\section*{Office hours: where is a current-carrying wire hottest?}

\subsection*{Problem 1: The heat balance}

A straight wire of constant cross section runs from $x=0$ to $x=L$. It carries a steady, uniform current density $J$, counted positive along $+x$. Its side walls pass no heat, and its temperature $T$ depends on $x$ alone. The thermal conductivity $k$ (defined at zero current), the isothermal resistivity $\rho$ and the Thomson coefficient $\tau=T\,dS/dT$ are constants, where $S$ is the Seebeck coefficient. Find the equation for $T(x)$.

\textbf{Solution.}

\textbf{Student:} I would write conduction plus Joule heat, $kT''+\rho J^2=0$, and stop. Where does another term come from?

\textbf{Lecturer:} From the heat that the current itself carries. Let $E$ be minus the gradient of the electrochemical potential per unit charge. The two transport laws, with the Kelvin relation for the Peltier coefficient $\Pi=ST$, are
\begin{equation}
E=\rho J+S\,T',\qquad q=-kT'+S\,T\,J .
\label{laws}
\end{equation}
Here $q$ is the heat flux along $+x$, and a prime means $d/dx$. In the steady state the heat leaving a slice exceeds the heat entering it by the electrical work done there, so $q'=EJ$.

\textbf{Student:} Then I insert both laws:
\begin{equation}
-kT''+S'TJ+ST'J=\rho J^2+ST'J .
\end{equation}
The terms $ST'J$ cancel. Does the Seebeck coefficient drop out altogether?

\textbf{Lecturer:} Its value drops out and its slope stays. Since $S$ varies along the wire through $T$, we have $TS'=T\,(dS/dT)\,T'=\tau T'$. Therefore
\begin{equation}
kT''-\tau J\,T'+\rho J^2=0 .
\label{balance}
\end{equation}
The term $-\tau JT'$ is the Thomson heat released per volume and time. With this sign convention and $\tau>0$, a current flowing towards higher temperature absorbs heat, and a current flowing towards lower temperature releases it.

\textbf{Student:} And if I reverse the current?

\textbf{Lecturer:} The Joule term is even in $J$ and keeps its sign. The Thomson term is odd in $J$ and changes sign. That difference lets the current direction show up in the temperature profile.

\subsection*{Problem 2: The temperature profile}

Both ends of the wire are held at the temperature $T_0$. With the abbreviations
\begin{equation}
a=\frac{\tau J}{k},\qquad s=\frac{\rho J^2}{k},\qquad \theta=T-T_0,
\label{abbr}
\end{equation}
and $a\neq0$, $J\neq 0$, find $\theta(x)$. Find also how the conducted heat divides between the two ends.

\textbf{Solution.}

\textbf{Student:} Before I solve anything: the total Thomson heat is
\begin{equation}
-\tau J\int_0^L T'\,dx=-\tau J\,[T(L)-T(0)]=0 .
\end{equation}
Why should a heat that sums to zero change the profile?

\textbf{Lecturer:} Because the balance holds in each slice, and the Thomson heat vanishes in the sum, not slice by slice. It takes heat from one part of the wire and releases the same amount in another. Solve the equation and you will see the transfer.

\textbf{Student:} Dividing (\ref{balance}) by $k$ gives $\theta''-a\theta'=-s$. A particular solution is $sx/a$, because its second derivative is zero and $-a\cdot s/a=-s$. The homogeneous equation has the solutions $1$ and $e^{ax}$. So
\begin{equation}
\theta=\frac{s}{a}\,x+C_1+C_2e^{ax}.
\end{equation}
The condition $\theta(0)=0$ gives $C_1=-C_2$, and $\theta(L)=0$ gives $C_2=-(sL/a)/(e^{aL}-1)$. The result is
\begin{equation}
\theta(x)=\frac{s}{a}\left[x-L\,\frac{e^{ax}-1}{e^{aL}-1}\right].
\label{profile}
\end{equation}

\textbf{Lecturer:} Now differentiate, because the end slopes carry the heat flows:
\begin{equation}
\theta'(x)=\frac{s}{a}\left[1-\frac{aL\,e^{ax}}{e^{aL}-1}\right].
\label{slope}
\end{equation}
The heat conducted out at $x=0$ is $k\theta'(0)$ per area, and at $x=L$ it is $-k\theta'(L)$.

\textbf{Student:} Their sum is $k[\theta'(0)-\theta'(L)]=ksL=\rho J^2L$. That is the Joule heat alone, as my integral demanded.

\textbf{Lecturer:} And the share that leaves at $x=0$ is
\begin{equation}
f_0=\frac{\theta'(0)}{sL}=\frac{1}{aL}-\frac{1}{e^{aL}-1}.
\label{share}
\end{equation}

\textbf{Student:} The wire joins other conductors at its ends. Shouldn't the Peltier heat of those junctions enter?

\textbf{Lecturer:} It is released or absorbed in the planes $x=0$ and $x=L$. The premise fixes the temperature there, so the boundary conditions, and with them (\ref{profile}), stay as they are. The share $f_0$ counts conducted heat, without the Peltier heat of the junctions.

\subsection*{Problem 3: The hottest point}

Show that the profile has one maximum, find its position $x_m$, and show on which side of the middle it lies.

\textbf{Solution.}

\textbf{Student:} I set the bracket in (\ref{slope}) to zero:
\begin{equation}
e^{ax_m}=\frac{e^{aL}-1}{aL}
\quad\Longrightarrow\quad
x_m=\frac1a\,\ln\frac{e^{aL}-1}{aL}.
\label{peak}
\end{equation}
But how do I know that this is a maximum, and that it lies inside the wire?

\textbf{Lecturer:} Take the second derivative first:
\begin{equation}
\theta''(x)=-s\,\frac{aL}{e^{aL}-1}\,e^{ax}.
\end{equation}
The numbers $aL$ and $e^{aL}-1$ have the same sign, so $\theta''<0$ everywhere. A strictly concave profile has at most one stationary point, and that point is its maximum. For the position, note that
\begin{equation}
\frac{e^{aL}-1}{aL}=\frac1L\int_0^L e^{ax}\,dx .
\end{equation}
Thus $e^{ax_m}$ is the mean of $e^{ax}$ over the wire. The mean of a strictly monotonic continuous function lies strictly between its end values, so $0<x_m<L$.

\textbf{Student:} So a huge Thomson coefficient cannot push the peak out of the wire?

\textbf{Lecturer:} No. For $a>0$, equation (\ref{peak}) can be rewritten as
\begin{equation}
L-x_m=\frac1a\,\ln\frac{aL}{1-e^{-aL}} .
\end{equation}
This distance is positive, and at fixed $L$ it tends to zero as $a\to\infty$, since $\ln(aL)/a\to0$. The peak approaches the end without reaching it.

\textbf{Student:} And which way does it go from the middle?

\textbf{Lecturer:} Pull a factor $e^{aL/2}$ out of the logarithm:
\begin{equation}
x_m=\frac L2+\delta,\qquad
\delta=\frac1a\,\ln\frac{\sinh(aL/2)}{aL/2}.
\label{delta}
\end{equation}
For every $z\neq0$ we have $\sinh z/z>1$, so the logarithm is positive and $\delta$ has the sign of $a$. For $\tau>0$ the peak moves along the current; for $\tau<0$ it moves against it.

\textbf{Student:} Does that match the picture of heat being moved around?

\textbf{Lecturer:} Take $\tau J>0$. Left of the peak $T'>0$, so Thomson heat is absorbed there. Right of the peak $T'<0$, so it is released there. The right part is heated more strongly than the left part, and the peak sits to the right of the middle.

\textbf{Student:} Still, $s$ is missing from (\ref{peak}). A wire with more Joule heat has the same peak position?

\textbf{Lecturer:} At fixed $J$, $\tau$, $k$ and $L$, yes. Doubling $\rho$ doubles $s$, and (\ref{profile}) then doubles $\theta$ at every point. The Thomson heat doubles along with the Joule heat, and the maximum stays in place.

\subsection*{Problem 4: The shift for small $aL$}

Find the leading term of $\delta$ for small $aL$ and bound its error. Check the term by a route that does not use (\ref{profile}). Then show that the height of the peak has no term linear in $a$.

\textbf{Solution.}

\textbf{Student:} I could expand the logarithm. But a series alone does not tell me how far I can trust its first term.

\textbf{Lecturer:} Euler's product for the hyperbolic sine gives both the term and the bound. With $z=aL/2$,
\begin{equation}
\ln\frac{\sinh z}{z}=\sum_{n=1}^{\infty}\ln\!\left(1+\frac{z^2}{n^2\pi^2}\right).
\end{equation}
For $y>0$ we have $y-y^2/2<\ln(1+y)<y$. The sums needed are $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$. Hence
\begin{equation}
\frac{z^2}{6}-\frac{z^4}{180}<\ln\frac{\sinh z}{z}<\frac{z^2}{6}.
\end{equation}
Insert $z=aL/2$ and divide by $|a|$:
\begin{equation}
\frac{|a|L^2}{24}\left(1-\frac{(aL)^2}{120}\right)<|\delta|<\frac{|a|L^2}{24}.
\label{bounds}
\end{equation}

\textbf{Student:} So for small $aL$
\begin{equation}
x_m\approx\frac L2+\frac{aL^2}{24},
\label{small}
\end{equation}
and the linear term overstates the shift by a fraction of the true one that vanishes as $(aL)^2$. The factor 24 looks odd to me. Can I get it without logarithms?

\textbf{Lecturer:} Start from the profile without Thomson heat, $\theta_0=\frac s2x(L-x)$, and add a correction $\theta_1$ of first order in $a$. It obeys
\begin{equation}
\theta_1''=a\,\theta_0'=as\left(\frac L2-x\right),\qquad \theta_1(0)=\theta_1(L)=0 .
\end{equation}

\textbf{Student:} Two integrations give
\begin{equation}
\theta_1=as\left(\frac{Lx^2}{4}-\frac{x^3}{6}-\frac{L^2x}{12}\right),
\end{equation}
where the last term makes $\theta_1(L)$ vanish. In the middle the slope is
\begin{equation}
\theta_1'\!\left(\frac L2\right)=asL^2\left(\frac14-\frac18-\frac1{12}\right)=\frac{asL^2}{24}.
\end{equation}

\textbf{Lecturer:} At the displaced peak the parabola contributes the slope $\theta_0'(L/2+\delta)=-s\delta$. To first order the two slopes cancel, so $\delta=aL^2/24$, in agreement with (\ref{small}).

How far can the linear term be trusted as $aL$ grows? The plot shows the relative peak position $x_m/L$ against $aL$ for $a>0$, from the full result (\ref{peak}) and from the linear approximation (\ref{small}). The two agree at small $aL$, but then the straight line runs ahead and leaves the wire, while the true peak stays inside.

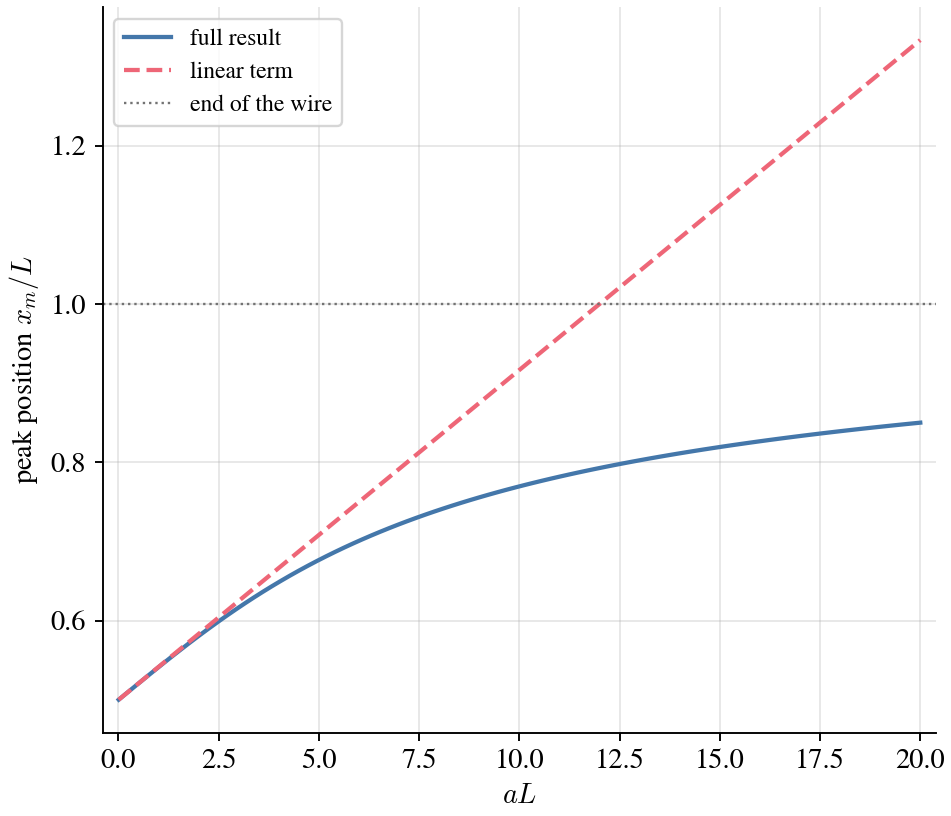

\textbf{Student:} If the peak moves at first order, doesn't its height change at first order too?

\textbf{Lecturer:} Use the mirror $x\to L-x$. It changes the sign of $\theta'$ and leaves $\theta''$ alone, so it turns the problem with $a$ into the problem with $-a$ at the same $s$. The heights of the two peaks are equal. The height is thus an even function of $a$, smooth at $a=0$, and has no linear term. Its value follows from (\ref{profile}) and (\ref{peak}):
\begin{equation}
\theta_m=\frac sa\left[x_m-\frac1a+\frac{L}{e^{aL}-1}\right],
\label{height}
\end{equation}
with the limit $\theta_m\to\theta_p=sL^2/8$ as $a\to0$, the top of the parabola.

\subsection*{Problem 5: A polysilicon fuse link}

An intact polysilicon fuse link joins pad A at $x=0$ to pad B at $x=L$. Treat it as a model link that meets the premises of Problems 1 and 2. Its length is 2000 nm, both pads are at 300 K, and a current density of 30000 A/mm$^2$ flows from A to B. The assumed parameters of the model are $k=30$ W/(m\,K), $\rho=0.01$ $\Omega\,$mm and $\tau=-0.1$ mV/K. Find the position and temperature of the hottest point, the division of the conducted heat, and the effect of reversing the current.

\textbf{Solution.}

\textbf{Student:} The coefficient $\tau$ is negative here, so $a$ is negative. Is (\ref{peak}) still allowed?

\textbf{Lecturer:} Yes. Its derivation used $a\neq0$ and no sign. The dimensionless parameter is
\begin{equation}
aL=\frac{\tau JL}{k}=-0.200.
\end{equation}

\textbf{Student:} Then (\ref{peak}) gives $x_m=983.3$ nm. The hottest point lies 16.661 nm from the middle, on the side of pad A. The linear term $|a|L^2/24$ gives 16.667 nm.

\textbf{Lecturer:} The bound (\ref{bounds}) allows the linear term to be reduced by at most 0.033 percent, and the two values respect it. Now the temperature.

\textbf{Student:} Without Thomson heat the peak rise is $\theta_p=150.00$ K. With it, (\ref{height}) gives $\theta_m=149.92$ K, so the hottest point is at 449.9 K. The peak has become lower by 0.083 K.

\textbf{Lecturer:} And the heat?

\textbf{Student:} From (\ref{share}), 51.7 percent of the conducted heat leaves through pad A and 48.3 percent through pad B. If I reverse the current, $a$ changes sign, and the peak moves to the mirror position at 1016.7 nm.

\textbf{Lecturer:} The two positions are 33.3 nm apart. The Joule heat is the same for both directions, so in this model the separation is due to the Thomson heat.

\textbf{Student:} I want a larger shift. By (\ref{small}) it grows as $L^2$, so I take a longer link.

\textbf{Lecturer:} At fixed $J$ the rise $\theta_p=\rho J^2L^2/(8k)$ grows as $L^2$ too. Hold $\theta_p$ fixed instead. Then $|J|L=\sqrt{8k\theta_p/\rho}$, and
\begin{equation}
|a|L=|\tau|\sqrt{\frac{8\,\theta_p}{\rho k}} .
\label{scaling}
\end{equation}
The length has dropped out.

\textbf{Student:} So by (\ref{delta}) the size of the relative shift, $|\delta|/L$, is fixed once $\theta_p$ and the three coefficients are given. For this link it is 0.833 percent. A link twice as long with the same $\theta_p$ carries half the current density, and its peak shifts twice as far in nanometres.